Dear colleague,

How does the energy missed by a partial-wave cutoff respond when you change the cutoff, the nuclear charge or the weight of a linear $r_{12}$ term?

Take a nonrelativistic two-electron ion with a fixed nucleus of charge $Z$, in atomic units, and let $1/r_{12}$ perturb the hydrogenic $H_0$. The $1s^2$ singlet has $\Phi_0=(Z^3/\pi)e^{-Z(r_1+r_2)}$, $E_0=-Z^2$ and $E_1=5Z/8$. Insert $\Psi_1=c\,r_{12}\Phi_0+\chi$ into $(H_0-E_0)\Psi_1=(E_1-1/r_{12})\Phi_0$. With $d=1-2c$,

$$(H_0-E_0)\chi=(E_1-W)\Phi_0,\qquad W=\frac{d}{r_{12}}+(1-d)\,U_{12},$$

$$U_{12}=-\frac{\mathbf r_1-\mathbf r_2}{2r_{12}}\cdot(\nabla_1-\nabla_2),\qquad U_{12}\Phi_0=\frac{Z(r_1+r_2)(1-\cos\theta)}{2r_{12}}\,\Phi_0,$$

where $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$. The second-order energy becomes

$$E_2=c\,\langle r_{12}\Phi_0|(1/r_{12}+W-2E_1)\Phi_0\rangle+\langle\chi|(W-E_1)\Phi_0\rangle .$$

Keep the first term whole. Expanding $\chi$ in Legendre polynomials $P_l(\cos\theta)$ splits the second into increments $\epsilon_l$, and stopping at $l=L$ leaves the error $T=-\sum_{l>L}\epsilon_l$. I work to leading order in large $\lambda=l+1/2$ and $N=L+1$.

**First by reasoning.**

*Cutoff.* The omitted waves resolve distances of order $1/N$. A nonsmooth source of order $r_{12}^n$ contributes its square, $N^{-2n}$, times a volume, $N^{-3}$, times an inverse kinetic energy, $N^{-2}$. For $c=0$, $n=-1$ and $T\propto N^{-3}$. For $c=1/2$, the bound $1-\cos\theta\le r_{12}^2/(2r_1r_2)$ gives $n=1$ and $T\propto N^{-7}$. Doubling $N$ then divides $T$ by $2^7$ instead of $2^3$.

*Charge.* With lengths measured in $1/Z$, $W$ scales as $Z$ and $H_0$ as $Z^2$. Since $T$ goes as $W^2/(H_0-E_0)$, it stays unchanged.

*Weight.* Where the electrons meet, $1/r_{12}$ peaks while $U_{12}\Phi_0/\Phi_0$ dips, so their high partial waves have opposite signs. Lowering $c$ slightly below $1/2$ should reduce $T$; raising it should increase $T$.

**Now by calculation.**

Put $r=(r_1+r_2)/2$ and $x=\lambda|r_1-r_2|/r$, and let $r_<$, $r_>$ be the smaller and larger radius. At fixed $x$, the Legendre coefficients of $1/r_{12}$ and $r_{12}$ become

$$\frac{r_<^l}{r_>^{l+1}}\simeq\frac{e^{-x}}{r},\qquad \frac{r_<^{l+2}}{(2l+3)r_>^{l+1}}-\frac{r_<^l}{(2l-1)r_>^{l-1}}\simeq-\frac{r(1+x)e^{-x}}{\lambda^2}.$$

Because $U_{12}\Phi_0=(Z/2)\Phi_0(\partial_{r_1}+\partial_{r_2})r_{12}$, the coefficient of $W\Phi_0/\Phi_0$, for $d$ of order $\lambda^{-2}$, is

$$w=\left[\frac dr-\frac{Z}{2\lambda^2}(1+x+x^2)\right]e^{-x}.$$

The operator $H_0-E_0$ reduces to $(\lambda/r)^2(1-\partial_x^2)$. Hence $\chi_l=-(r/\lambda)^2v\,\Phi_0P_l$, where $v-v''=w$, exchange symmetry requires $v'(0)=0$, and $v$ decays:

$$v=\left[\frac{d}{2r}(1+x)-\frac{Z}{2\lambda^2}\left(1+x+\frac{x^2}{2}+\frac{x^3}{6}\right)\right]e^{-x}.$$

The angles supply $8\pi^2/\lambda$ and the radial measure is $2r^5\,dr\,dx/\lambda$, so

$$\epsilon_l\simeq-\frac{16Z^6}{\lambda^4}\int_0^\infty\! dr\,r^7e^{-4Zr}\!\int_0^\infty\! dx\,wv=-\frac{45\,d^2}{256\,\lambda^4}+\frac{675\,d}{1024\,\lambda^6}-\frac{15435}{16384\,\lambda^8}.$$

The charge has cancelled. Replacing the sum by an integral from $\lambda=N$ gives

$$T\simeq\frac{2205}{16384\,N^7}\left(1-\frac{48}{49}y+\frac{64}{147}y^2\right),\qquad y=dN^2 .$$

For $c=0$, $U_{12}$ is absent and the $d^2$ term gives $T\simeq15/(256N^3)$.

Start from Li⁺ ($Z$ = 3) with $L$ = 9 and $c=1/2$, where $T$ = 1.35 × 10⁻⁸ hartree. These leading-order formulas predict, for one change at a time:

| Change | $T$ (hartree) | Ratio to start |
|---|---|---|
| $L$ = 19 | 1.05 × 10⁻¹⁰ | 0.00781 |
| $Z$ = 1 (H⁻) | 1.35 × 10⁻⁸ | 1 |
| $c$ = 0.505 | 3.25 × 10⁻⁸ | 2.41 |
| $c$ = 0.495 | 6.13 × 10⁻⁹ | 0.456 |
| $c$ = 0.475 | 9.40 × 10⁻⁸ | 6.99 |
| $c=0$ | 5.86 × 10⁻⁵ | 4350 |

Lowering $c$ therefore helps for $0<y<9/4$; beyond that, the restored Coulomb singularity outweighs the cancellation. Your best choice is $y=9/8$, or $c=1/2-9/(16N^2)$. It multiplies the error by $22/49$, keeps the $(L+1)^{-7}$ law, and tends to the cusp value $1/2$ as the cutoff grows.

The plot below shows the leading-order $T$ against $c$ for $L$ = 9 and $L$ = 19; neither curve depends on $Z$. The minima lie just below the cusp value, at $c$ = 0.4944 and 0.4986 respectively. The dip is narrower at the larger cutoff, so you must set $c$ more precisely there to gain from it.

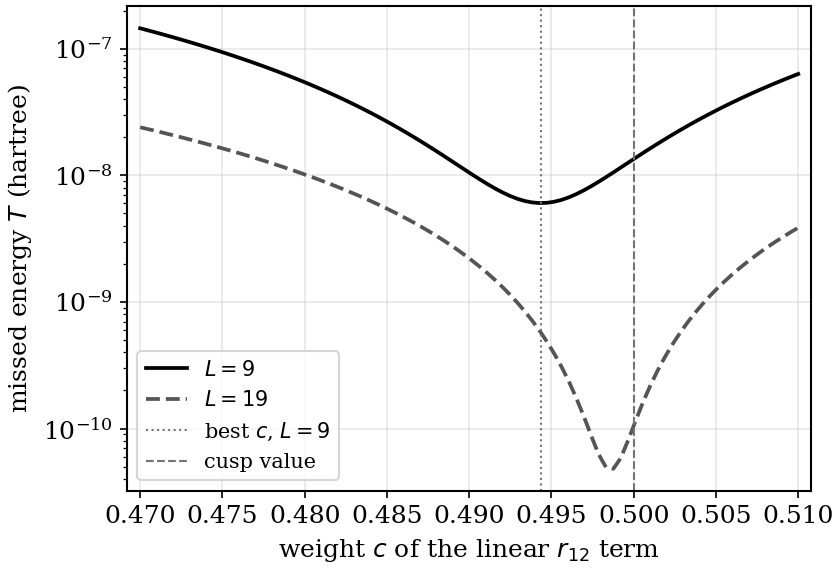

